# Composition of SU(2) exponentials and composite pulse error

## Statement

For the Pauli matrices $\boldsymbol\sigma$ and a unit vector $\mathbf a$, define $U(\alpha,\mathbf a)=e^{-i\alpha\,\mathbf a\cdot\boldsymbol\sigma/2}$. In products the right-hand factor acts first. Then $U(\alpha,\mathbf a)U(\beta,\mathbf b)=U(\gamma,\mathbf c)$, with

$$\cos\frac\gamma2=\cos\frac\alpha2\cos\frac\beta2-\mathbf a\cdot\mathbf b\,\sin\frac\alpha2\sin\frac\beta2,\tag{1}$$

$$\mathbf c\sin\frac\gamma2=\mathbf a\sin\frac\alpha2\cos\frac\beta2+\mathbf b\cos\frac\alpha2\sin\frac\beta2+\mathbf a\times\mathbf b\,\sin\frac\alpha2\sin\frac\beta2.\tag{2}$$

Here $0\le\gamma\le2\pi$, and $\mathbf c$ is arbitrary if $\sin(\gamma/2)=0$.

Let $\theta=\tfrac\pi2(1+\epsilon)$, where the fractional flip error $\epsilon$, with $|\epsilon|<1$, is common to all pulses. The single pulse $U(2\theta,\hat{\mathbf y})$ and the composite pulse $W=U(\theta,\hat{\mathbf x})U(2\theta,\hat{\mathbf y})U(\theta,\hat{\mathbf x})$ leave a $\sigma_z$ eigenstate non-inverted with the respective probabilities

$$P_1=\cos^2\theta=\left(\frac{\pi\epsilon}{2}\right)^2+O(\epsilon^4),\qquad P_3=\cos^4\theta=\left(\frac{\pi\epsilon}{2}\right)^4+O(\epsilon^6).\tag{3}$$

## Proof

The Pauli identity $(\mathbf a\cdot\boldsymbol\sigma)(\mathbf b\cdot\boldsymbol\sigma)=\mathbf a\cdot\mathbf b+i(\mathbf a\times\mathbf b)\cdot\boldsymbol\sigma$ gives $(\mathbf a\cdot\boldsymbol\sigma)^2=1$. The exponential series therefore sums to $U=q_0-i\,\mathbf q\cdot\boldsymbol\sigma$, with $(q_0;\mathbf q)=(\cos\frac\alpha2;\,\mathbf a\sin\frac\alpha2)$. Multiplying two such expressions and comparing the coefficients of $1$ and $-i\boldsymbol\sigma$ yields (1) and (2).

Put $C=\cos(\theta/2)$ and $S=\sin(\theta/2)$. Applying the law twice gives

$$U(2\theta,\hat{\mathbf y})U(\theta,\hat{\mathbf x}):\quad(C\cos\theta;\ S\cos\theta,\ C\sin\theta,\ -S\sin\theta),$$

$$W:\quad(\cos^2\theta;\ \sin\theta\cos\theta,\ \sin\theta,\ 0).\tag{4}$$

The second cross product cancels the $z$ component created by the first. The diagonal elements $q_0\mp iq_z$ give the non-inverted population $q_0^2+q_z^2$, which is $\cos^4\theta$ for $W$ and $\cos^2\theta$ for the single pulse. With $\cos\theta=-\sin(\pi\epsilon/2)$, (3) follows.

## Two-level model of a Si/SiGe dot

Keep the two spin states of one orbital and valley state, with an isotropic $g$ factor and no relaxation. A static field $B_0$ and a circularly polarized drive of nominal amplitude $B_1$ give

$$H=\frac{g\mu_B}{2}\Big\{B_0\sigma_z+B_1(1+\epsilon)\big[\sigma_x\cos(\omega t+\phi)+\sigma_y\sin(\omega t+\phi)\big]\Big\},$$

where $\mu_B$ is the Bohr magneton. At resonance, $\hbar\omega=g\mu_BB_0$, the substitution $\psi=e^{-i\omega t\sigma_z/2}\chi$ preserves the populations and gives $\chi$ the Hamiltonian

$$H'=\tfrac12 g\mu_BB_1(1+\epsilon)(\sigma_x\cos\phi+\sigma_y\sin\phi).$$

Rectangular pulses with phases $\phi=0,\pi/2,0$ and durations $\tau,2\tau,\tau$, where $\tau=\pi\hbar/(2g\mu_BB_1)$, produce in the basis $(\uparrow,\downarrow)$

$$W=\begin{pmatrix}C&-iS\\-iS&C\end{pmatrix}\begin{pmatrix}\cos\theta&-\sin\theta\\ \sin\theta&\cos\theta\end{pmatrix}\begin{pmatrix}C&-iS\\-iS&C\end{pmatrix}=\begin{pmatrix}\cos^2\theta&-\sin\theta\,(1+i\cos\theta)\\ \sin\theta\,(1-i\cos\theta)&\cos^2\theta\end{pmatrix}.$$

This direct solution agrees with (4), obtained from the general law.

Assume $g$ = 2, $B_0$ = 0.5 T and $B_1$ = 0.1 mT. The model then has $\omega/2\pi$ = 14.0 GHz and $\tau$ = 89.3 ns. The populations and the net angle of $W$, $\gamma=2\arccos(\cos^2\theta)$, depend on $\epsilon$ alone:

| $\epsilon$ | $P_1$ | $P_3$ | $\gamma/\pi$ |
|---|---|---|---|
| 0.01 | 2.47 × 10⁻⁴ | 6.09 × 10⁻⁸ | 0.99984 |
| 0.05 | 0.00616 | 3.79 × 10⁻⁵ | 0.99608 |
| 0.1 | 0.0245 | 5.99 × 10⁻⁴ | 0.98442 |

A non-inverted population of at most $p$ = 0.001 requires $|\epsilon|\le\frac2\pi\arcsin p^{1/2}$ = 0.0201 for the single pulse. The composite pulse, at twice the duration, allows $|\epsilon|\le\frac2\pi\arcsin p^{1/4}$ = 0.114.

The two tolerances follow from setting $P_1=\cos^2\theta$ and $P_3=\cos^4\theta$ equal to $p$, as the plot shows for $\epsilon>0$; both populations are even in $\epsilon$. On logarithmic axes the curves are nearly straight, with the slopes 2 and 4 given by (3). They reach $p$ = 0.001 at $\epsilon$ = 0.0201 and 0.114, so the composite pulse tolerates a flip error 5.7 times as large.

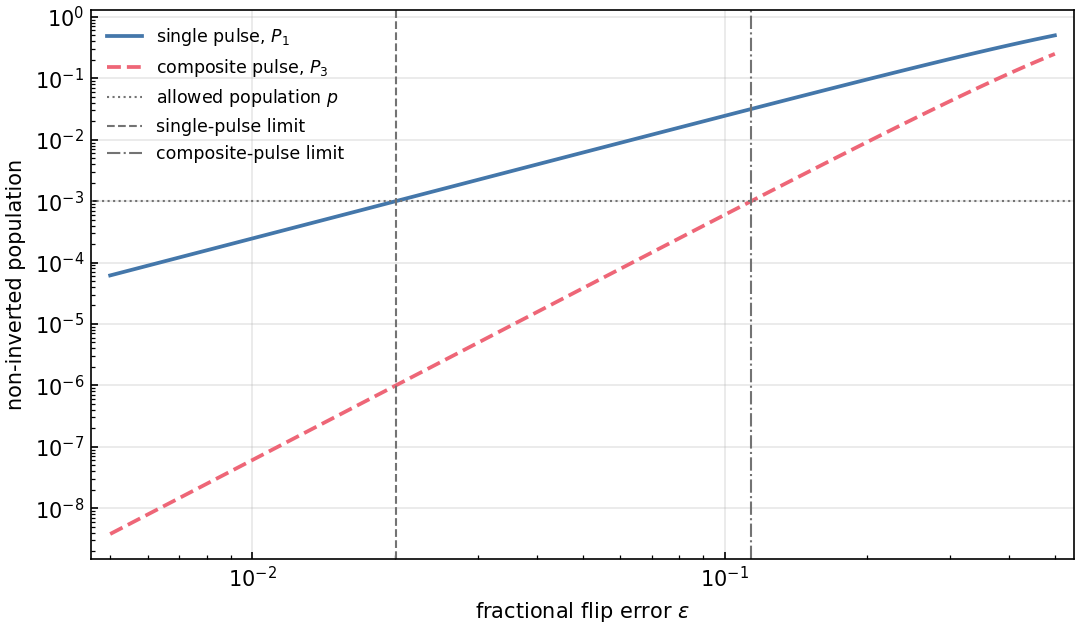

## Error as a gate

By (4), the axis of $W$ is parallel to $(\cos\theta,1,0)$, so it departs from $\hat{\mathbf y}$ at first order in $\epsilon$. For both $V=W$ and $V=U(2\theta,\hat{\mathbf y})$,

$$1-\tfrac14\left|\operatorname{Tr}\!\left[U(\pi,\hat{\mathbf y})^\dagger V\right]\right|^2=1-q_y^2=\cos^2\theta.$$

The composite pulse thus reduces the inversion error to fourth order, while this gate error stays at second order.